# Checking a shooting calculation

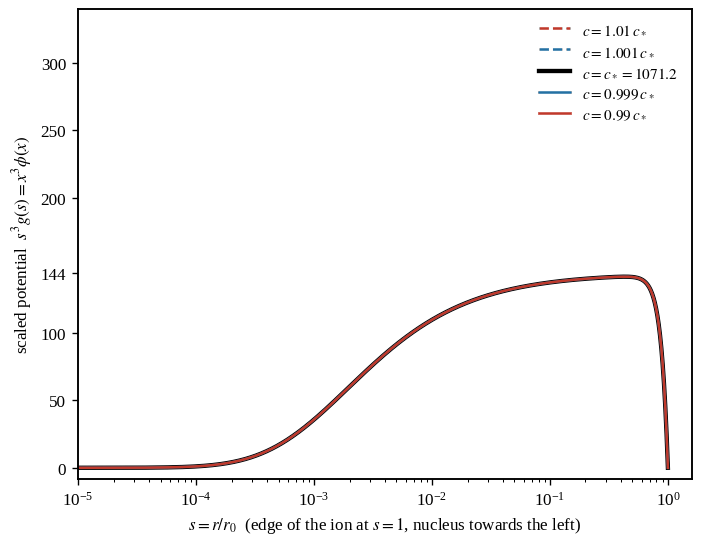

**Problem.** In Thomas-Fermi theory, the potential of a weakly charged positive ion is found by shooting. Start at the edge, $s=1$, where the scaled potential $g$ is zero, choose the slope $c=-g'(1)$, and integrate towards the nucleus. With $w=s^3g$ and $t=-\ln s$,

$$w''+7w'+12w=w^{3/2},\qquad w(0)=0,\quad w'(0)=c.$$

The critical slope $c_*$ leads to the constant solution $w=144$. The legend lists five slopes. Do the plotted curves match it?

**Step 1: What does a small miss do?** Put $w=144+\delta$ and keep first order in $\delta$:

$$\delta''+7\delta'-6\delta=0.$$

Trying $\delta\propto e^{\lambda t}$ gives $\lambda=(-7\pm\sqrt{73})/2$, or $0.772$ and $-7.772$. The positive root makes a miss grow as $s^{-0.772}$ on the way inwards. Too large a slope sends $w$ upwards past 144; too small a slope sends it down to zero.

**Step 2: Which kind of shot is drawn?** Follow the curve leftwards from $s=1$ and compare its summit with the 144 tick. Its course after the summit settles the sign of the miss: $c<c_*$. The black and both dashed legend entries therefore cannot describe this curve.

**Step 3: Could both remaining labels be right?** The slopes $0.99\,c_*$ and $0.999\,c_*$ miss by amounts that differ tenfold. The smaller miss needs an extra factor

$$10^{1/0.772}\approx20$$

in $s$ to grow to the same size. The drawn curve passes half of 144 near $s=3\times10^{-3}$. Its partner should do so near $1.5\times10^{-4}$ if the drawn shot is $0.99\,c_*$, or near $6\times10^{-2}$ if it is $0.999\,c_*$. Look for a second descent at either place.

**Answer.** No. The plot shows one subcritical shot under five labels, so it is not evidence that the result is insensitive to $c$. In a correct plot the five shots would fan out, and each tenfold improvement in $c$ would carry the plateau about 20 times closer to the nucleus.